**Problem.** An archive of trans-butadiene calculations lists singlet–triplet gaps obtained from two determinant energies,

$$G_{\rm eq}=2(E_{\rm mix}-E_T).$$

Here $E_T$ belongs to the triplet determinant. $E_{\rm mix}$ belongs to a determinant with one open-shell electron up and the other down. The formula assumes that this second determinant is half singlet and half triplet, which is true when its two open orbitals are orthogonal. In the archive they have various overlaps $s$, and each entry records $\langle\mathbf S^2\rangle$ for the mixed determinant.

Choose a cutoff in $\langle\mathbf S^2\rangle$ above which an entry may stand uncorrected, if the formula may add at most 0.25 eV of error. Then decide what to do with the rest.

**Data.** All determinants share a closed-shell core and use restricted open-shell Hartree–Fock triplet orbitals in the 6-31G basis. The up-spin orbital stays fixed, while the down-spin orbital is turned towards it as $s$ grows. The singlet weight is then $(1+s^2)/2$, and

$$\langle\mathbf S^2\rangle=1-s^2,\qquad G_{\rm eq}=(1+s^2)\,G,$$

where $G$ is the gap from the triplet to the normalised singlet part of the determinant.

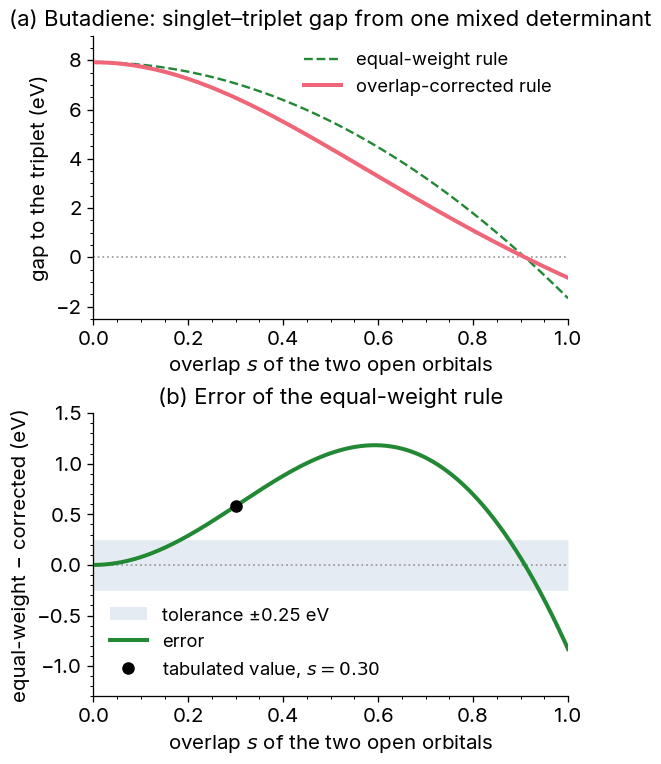

**Step 1: set the cutoff.** In panel (b), start at $s=0$ and follow the green curve to the point where it first leaves the shaded band. Read $s$ there and square it: the result is a little over 0.03. Rounding to the strict side gives

$$\langle\mathbf S^2\rangle\ge 0.97.$$

A loss of just 3% from the ideal value of 1 uses up nearly the whole tolerance. The reason is the size of the gap being multiplied. The error is $s^2G$, so for small overlap the limit is roughly the tolerance divided by the gap at $s=0$. Take that gap from the left edge of panel (a), and the division gives $s^2\approx0.032$, in line with the direct reading.

**Step 2: examine the second passage through the band.** The green curve returns to the shaded region at large overlap. Should those entries be accepted too?

Look at the same values of $s$ in panel (a): both gap curves are passing through zero. The absolute error is small because there is little gap left to multiply. The relative error, $s^2$, is about 80% near $s=0.9$. An entry there meets the 0.25 eV requirement, yet it is useless for comparing the sizes of small gaps. The location of this window also depends on where butadiene's gap changes sign, so it can't serve as a general setting. Keep the single cutoff from Step 1.

**Step 3: repair the rejected entries.** No new electronic-structure calculation is needed. Since $1+s^2=2-\langle\mathbf S^2\rangle$,

$$G=\frac{G_{\rm eq}}{2-\langle\mathbf S^2\rangle}.$$

Test this at the black marker, where $\langle\mathbf S^2\rangle=0.91$. The dashed curve in panel (a) reads about 7.1 eV at that overlap, so

$$G\approx\frac{7.1}{1.09}\approx6.5\ \text{eV}.$$

The solid curve agrees, and the difference of about 0.6 eV matches the marker's height.

**Choice.** Keep entries with $\langle\mathbf S^2\rangle\ge0.97$ and divide all others by $2-\langle\mathbf S^2\rangle$. If only the sign of the gap matters, every entry can stay: the factor $1+s^2$ is positive, which is why the two curves in panel (a) cross zero together.

The 0.25 eV budget covers spin weights alone. The singlet's orbitals have not been relaxed, so even a corrected gap is not a prediction of the optical one. The repair also relies on the common core: in an unrestricted calculation with different up- and down-spin cores, $\langle\mathbf S^2\rangle$ no longer gives $s$ by this simple relation.

**Transfer.** For a tolerance of 0.10 eV, the small-overlap estimate gives $s^2\approx0.10/7.9\approx0.013$, which moves the cutoff to about $\langle\mathbf S^2\rangle=0.99$.